Capacitance reduction by an air gap inside a lined spacer

1. Statement

A gate and a source or drain contact face each other over an area A, across a spacer of thickness t and relative permittivity k > 1. With a solid spacer the capacitance between the two faces is

C₀ = ε₀kA/t,   (1)

where ε₀ is the vacuum permittivity. Let a planar air gap, parallel to both faces and extending over the whole area A, replace a fraction f of the spacer thickness. The distance t is unchanged, and the remaining material forms a liner on each face. Under the premises of Section 2 the capacitance becomes

C = rC₀,   r = 1/[1 + f(k − 1)].   (2)

The factor r does not depend on how the remaining material is divided between the two liners. It applies to the facing capacitance, the part of the gate-to-contact capacitance whose flux stays inside the spacer on its way from one face to the other.

Three further results accompany (2).

(a) At a voltage V between gate and contact, the field in the liners and the field in the air gap are

Eₗ = rV/t,   Eₐ = krV/t.   (3)

For 0 < f < 1 the liner field is weaker, and the gap field stronger, than the field V/t in the solid spacer.

(b) If a void of any shape takes up a fraction p of the spacer volume, then

1/[1 + p(k − 1)] ≤ C/C₀ ≤ 1 − p(k − 1)/k.   (4)

The planar gap has p = f and attains the lower limit. No other arrangement of the same void volume gives a smaller capacitance.

(c) If a planar gap of thickness ft covers a fraction g of the facing area, and the spacer is solid over the rest, then

r₋ ≤ C/C₀ ≤ r₊,   (5)

where

r₋ = 1 − g + gr,   r₊ = 1/(1 − f + fk/κₘ),   κₘ = g + (1 − g)k.   (6)

Both limits reduce to r at g = 1.

2. Premises and conventions

SI units are used. The results hold under four premises.

P1, geometry. The spacer occupies a right prism Ω with 0 < x < t and a cross-section of area A in the y–z plane. The gate face lies at x = 0 and the contact face at x = t. The gate liner fills 0 < x < b₁, the gap fills b₁ < x < b₁ + a, and the contact liner fills the remaining thickness b₂. With the total liner thickness b = b₁ + b₂, one has t = a + b, f = a/t and b = (1 − f)t.

P2, electrodes. Gate and contact are ideal conductors, with no field inside them. The gate is held at the potential V > 0 and the contact at zero.

P3, media. The fields are static. The media are linear and isotropic insulators with sharp interfaces. The local permittivity is ε = ε₀κ, where κ = k in the spacer material and κ = 1 in the gap; the air is thus modelled as vacuum. There is no free charge inside Ω or on its internal interfaces.

P4, side wall. No displacement flux crosses the side wall of the prism, the part of its boundary that joins the two electrode faces. This condition defines the facing capacitance.

Sections 6 and 7 change the shape of the void in P1 and keep everything else.

The potential φ, the electric field E and the displacement D obey

E = −∇φ,   D = εE,   ∇·D = 0.   (7)

The last equation is Gauss's law without free charge. Applied to a thin box that straddles an interface, it shows that the normal component of D is continuous there. The potential is continuous as well, since a jump would require an infinite field.

Applied to a thin box that straddles the gate face, Gauss's law gives a surface charge density equal to Dₓ, because the normal pointing out of the metal is along +x. The charge on the gate face and the capacitance are therefore

Q = ∫ Dₓ dA at x = 0,   C = Q/V.   (8)

All the equations are linear in φ, so Q is proportional to V and C is independent of V.

3. An integral identity and the uniqueness of the field

Call a vector field G admissible if it is piecewise smooth and free of divergence, if its normal component is continuous across every internal surface, and if its normal component vanishes on the side wall. Let Φ be its flux through the gate face, counted along +x. By the divergence theorem the same flux passes through the contact face. The displacement D is admissible, with Φ = Q.

Let u be a continuous, piecewise smooth function with the constant value u₀ on the gate face and the constant value uₜ on the contact face. All vector fields and gradients are taken to be square-integrable over Ω.

Since ∇·G = 0, the product rule gives ∇·(uG) = G·∇u. Integrate this over each smooth piece of Ω, apply the divergence theorem and add the results. The terms from internal surfaces cancel in pairs, because u and the normal component of G are continuous while the two outward normals are opposite. The side wall contributes nothing. The gate face, whose outward normal is along −x, contributes −u₀Φ, and the contact face contributes +uₜΦ. Hence

−∫ G·∇u dΩ = (u₀ − uₜ)Φ.   (9)

With G = D and u = φ, the left side is the integral of D·E and the right side is QV. Therefore

∫ ε|∇φ|² dΩ = ∫ (|D|²/ε) dΩ = CV² = Q²/C.   (10)

Each of these expressions is twice the stored electrostatic energy.

Now suppose that two potentials satisfy P2 to P4 at the same V. Their difference u vanishes on both electrodes, and the difference of their displacements, G = −ε∇u, is admissible. Equation (9) gives ∫ ε|∇u|² dΩ = 0. As ε is positive, ∇u vanishes throughout Ω, and as u is continuous and zero on the electrodes, u = 0. The solution is unique, so a potential that meets all the conditions is the solution, however it was found.

4. Proof of the reduction factor

Take first any layered filling, in which κ is a positive, piecewise constant function of x, and look for a potential that depends on x alone.

Step 1: the displacement is uniform. The field of such a potential points along x and is tangent to the side wall, which satisfies P4. Gauss's law becomes dDₓ/dx = 0 within each layer, and Dₓ is continuous between layers. It therefore has one value across the whole spacer, which by (8) is Q/A.

Step 2: the field follows from the displacement. By (7) the field at x is Q/[ε₀κ(x)A]. Integrating from the gate, where φ = V, gives

φ(x) = V − [Q/(ε₀A)] ∫₀ˣ dx′/κ(x′).   (11)

This function is continuous across the interfaces, as required.

Step 3: the contact potential fixes the charge. Setting φ(t) = 0 in (11) and solving for Q/V gives

C = ε₀A/d,   d = ∫₀ᵗ dx/κ(x).   (12)

The length d is the thickness of a vacuum layer with the same capacitance. With this charge the potential (11) meets every condition, so by Section 3 it is the solution.

Step 4: insert the layers. For the solid spacer d = t/k, and (12) becomes (1). For the lined gap of P1,

d = b₁/k + a + b₂/k = a + b/k = (t/k)[1 + f(k − 1)].   (13)

The last form follows from a = ft and b = (1 − f)t, which give d = (t/k)(fk + 1 − f).

Step 5: form the ratio. The area is the same in both cases, so C/C₀ = (t/k)/d. By (13) this equals 1/[1 + f(k − 1)], which proves (2). The liner thicknesses enter (13) through their sum b. Moving the gap toward either electrode at fixed a and t therefore leaves C unchanged.

Step 6: evaluate the fields. The uniform displacement is Q/A = rC₀V/A = ε₀krV/t. Division by ε₀k gives the field in the liners, and division by ε₀ gives the field in the gap, which proves (3). For 0 < f < 1 the denominator of r lies strictly between 1 and k. Hence r < 1 < kr, which completes statement (a).

5. Consequences for the planar gap

Effective permittivity. A uniform spacer of thickness t has the same capacitance as the lined gap if its relative permittivity is kₑ = t/d = kr. By (13),

1/kₑ = f + (1 − f)/k.   (14)

Thus kₑ is the harmonic mean of the permittivities, weighted by thickness. For 0 < f < 1 the right side exceeds f and is less than 1, so 1 < kₑ < 1/f. The upper limit is approached as k grows without bound: the gap by itself caps the capacitance at ε₀A/a, whatever the liners are made of.

Dependence on the gap fraction. The factor r equals 1 at f = 0 and 1/k at f = 1. Its derivatives at fixed k are

dr/df = −(k − 1)r²,   d²r/df² = 2(k − 1)²r³.   (15)

The first is negative and the second positive. Widening the gap lowers the capacitance, and each further increment of width removes less capacitance than the one before.

Gap needed for a target. To reach a prescribed factor ρ between 1/k and 1, solve (2) for f:

f = (1/ρ − 1)/(k − 1).   (16)

Halving the capacitance requires f = 1/(k − 1), which leaves room for liners if k > 2. If each liner must be at least bₘ thick, with 2bₘ < t, then f cannot exceed 1 − 2bₘ/t. Since r decreases with f, the smallest attainable factor is then 1/[k − 2(k − 1)bₘ/t].

Division of voltage and energy. The voltage across the gap is Eₐa, and that across the two liners together is Eₗb. By (3) their shares of V are

Eₐa/V = fkr,   Eₗb/V = (1 − f)r.   (17)

The shares add to 1, because fk + 1 − f = 1/r. The energy density is half the product of field and displacement, and the displacement is uniform. The energy in each layer is therefore Q/2 times the voltage across it, and (17) also gives the shares of the stored energy.

Sensitivity to the liners. Equations (12) and (13) give ln C = ln(ε₀A) − ln d, with d = a + b/k and also d = t/(kr). At fixed geometry, ∂d/∂k = −b/k². At fixed t and k, thicker liners narrow the gap, so that d = t − b(k − 1)/k and ∂d/∂b = −(k − 1)/k. It follows that

∂(ln C)/∂(ln k) = b/(kd) = (1 − f)r,   ∂(ln C)/∂b = (k − 1)/(kd) = (k − 1)r/t.   (18)

The logarithmic sensitivity to k equals the share of the voltage carried by the liners. For the solid spacer it equals 1.

A further capacitance in parallel. Suppose that gate and contact are also coupled, outside Ω, by a capacitance Cₚ that the gap leaves unchanged. The charges add at a common voltage, so the total capacitance is multiplied by

(rC₀ + Cₚ)/(C₀ + Cₚ) = 1 − s(1 − r),   s = C₀/(C₀ + Cₚ).   (19)

The fractional reduction 1 − r is scaled by s, the share of the facing capacitance in the original total.

6. Proof of the limits for a void of any shape

Let κ now take the values 1 and k in any piecewise smooth arrangement within Ω. Equations (9) and (10) still hold, since their derivation did not use the layering. They lead to two inequalities, known as the principles of Dirichlet and Thomson.

Upper limit from a trial potential. Let ψ be continuous and piecewise smooth, equal to V on the gate and to zero on the contact. Write ψ = φ + u, so that u vanishes on both electrodes. Expanding the square and using ε∇φ = −D gives

∫ ε|∇ψ|² dΩ = ∫ ε|∇φ|² dΩ − 2∫ D·∇u dΩ + ∫ ε|∇u|² dΩ.

The first term on the right is CV² by (10), the second vanishes by (9), and the third is not negative. Hence

C ≤ (1/V²) ∫ ε|∇ψ|² dΩ.   (20)

Lower limit from a trial flux. Let G be admissible, with flux Φ > 0. Since C is independent of V, choose the voltage at which the true charge Q equals Φ. Write G = D + G′, so that G′ is admissible and has zero flux. Using D/ε = −∇φ gives

∫ (|G|²/ε) dΩ = ∫ (|D|²/ε) dΩ − 2∫ G′·∇φ dΩ + ∫ (|G′|²/ε) dΩ.

The first term on the right is Φ²/C by (10), the second vanishes by (9), and the third is not negative. Hence

C ≥ Φ² / ∫ (|G|²/ε) dΩ.   (21)

Uniform trial fields. The void has the volume pAt and the material has the volume (1 − p)At. In (20) take ψ = V(1 − x/t), whose gradient has the constant magnitude V/t. The integral is ε₀(V/t)²At[p + (1 − p)k], and so

C ≤ (ε₀A/t)[p + (1 − p)k] = C₀[1 − p(k − 1)/k].

In (21) take a uniform field along x of magnitude Φ/A, which is admissible. The integral is (Φ/A)²(At/ε₀)[p + (1 − p)/k], and so

C ≥ (ε₀A/t)/[p + (1 − p)/k] = C₀/[1 + p(k − 1)].

These are the two sides of (4). The lower one coincides with (2) at p = f, which proves statement (b).

7. Proof of the limits for a gap over part of the area

Let the void be a right prism that spans b₁ < x < b₁ + a and has a cross-section of area gA. The spacer then consists of two sets of columns parallel to x: lined-gap columns of total area gA, and solid columns of total area (1 − g)A.

Lower limit. Take G along x, with magnitude ε₀krV/t in the lined-gap columns and ε₀kV/t in the solid ones. This field does not vary along x, so it has no divergence and its normal component is continuous across the liner interfaces. It is tangent to the surfaces between columns and to the side wall. It is therefore admissible, and its flux is

Φ = (ε₀kV/t)[grA + (1 − g)A] = r₋C₀V.

Within each column, G is the displacement of the planar solution of Section 4. By (10), each column contributes its own planar capacitance times V² to the integral in (21). The sum is [grC₀ + (1 − g)C₀]V² = r₋C₀V². Equation (21) then gives C ≥ (r₋C₀V)²/(r₋C₀V²) = r₋C₀.

Upper limit. Take a trial potential that depends on x alone. The integration over y and z in (20) then replaces κ by its average over the cross-section. This average is κₘ = g + (1 − g)k in the slab that contains the void, and k elsewhere. The integral is thus that of a layered spacer whose middle layer has the relative permittivity κₘ. Choose for ψ the solution (11) of that layered spacer. By (10) and (12) the integral equals V²ε₀A/(b/k + a/κₘ), so

C ≤ (ε₀kA/t)/(1 − f + fk/κₘ) = r₊C₀.

This proves statement (c).

Width of the interval. Using κₘ = k − g(k − 1), the two limits can be written as

r₋ = 1 − fg(k − 1)/[1 + f(k − 1)],   r₊ = 1 − fg(k − 1)/[k − g(1 − f)(k − 1)].

The second denominator exceeds the first by (1 − f)(1 − g)(k − 1). Subtraction therefore gives

r₊ − r₋ = f(1 − f)g(1 − g)(k − 1)²r/[k − g(1 − f)(k − 1)].   (22)

The limits coincide, and so determine C, when f or g equals 0 or 1. At g = 1 they return (2). At f = 1 the void is a slot running from electrode to electrode, with p = g, and they give C/C₀ = 1 − p(k − 1)/k. Such a slot attains the upper limit in (4), the smallest reduction that a given void volume can produce.

Finally, r₋ − r = (1 − g)(1 − r), which is positive for f > 0 and g < 1. A gap that leaves part of the facing area solid thus has a capacitance strictly greater than the value (2).

8. Numerical illustration

Take SiBCN liners of 1 nm on both sides of a gap of 5 nm. The liners are modelled as a dielectric with an assumed relative permittivity k = 5, and the facing area as a rectangle with an assumed height of 30 nm and an assumed width of 50 nm. The values that follow belong to this model.

The spacer thickness is t = 7.0 nm, the gap fraction is f = 0.714, and the equivalent vacuum thickness (13) is d = 5.40 nm. Equation (2) gives

r = 1/(1 + 2.86) = 0.259,

a reduction of 74.1 %. The facing capacitance falls from C₀ = 9.49 × 10⁻¹⁸ F to C = 2.46 × 10⁻¹⁸ F. The effective permittivity is kₑ = 1.30, below the cap 1/f = 1.40 that holds for any liner permittivity.

At V = 0.7 V the field in the solid spacer is 0.100 V/nm. With the gap, (3) gives 0.0259 V/nm in the liners and 0.130 V/nm in the gap. By (17) the gap carries 92.6 % of the voltage and of the stored energy. By (18) the logarithmic sensitivity of C to the assumed k is 0.0741, and ln C rises at the rate of 0.148 per nanometre of total liner thickness at fixed t.

The same void volume, arranged as a slot from gate to contact, gives the factor 0.429 in place of 0.259. If the gap keeps its planar form and its thickness but covers an assumed fraction g = 0.8 of the facing area, (5) places C/C₀ between 0.407 and 0.441. The reduction then lies between 55.9 % and 59.3 %, against 74.1 % for the gap that covers the whole face.

The capacitance falls most steeply while the planar gap is still thin: in the plot of C/C₀ against f at k = 5, the full planar gap halves it at f = 0.25, whereas a slot of the same volume, p = f, does so only at f = 0.625. These two curves are the limits in (4). The other two are the limits r₋ and r₊ in (5) for a gap that covers the fraction g = 0.8 of the facing area; they meet at f = 0 and f = 1 and lie above r for every f > 0.

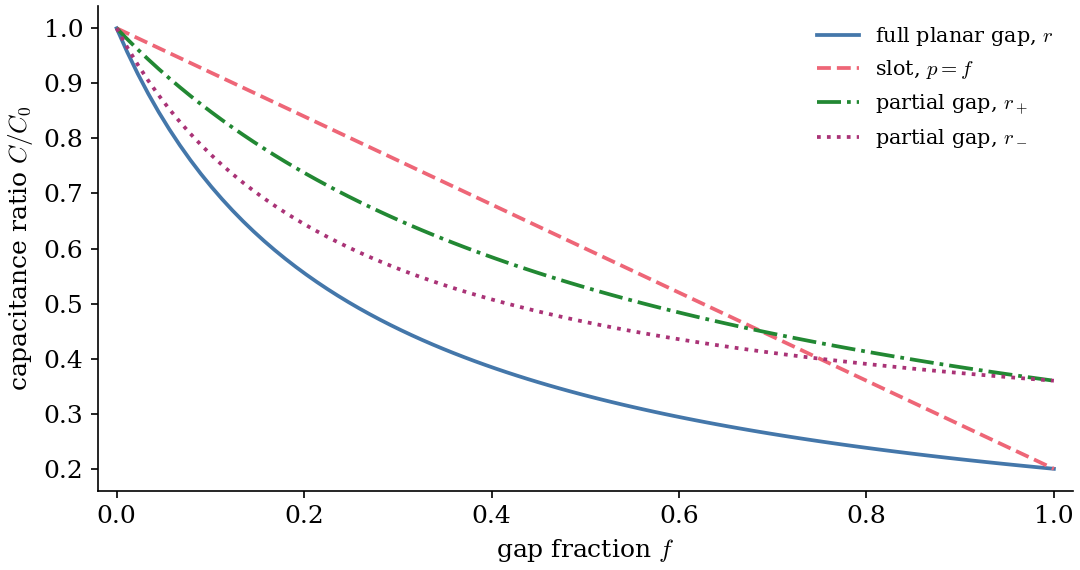

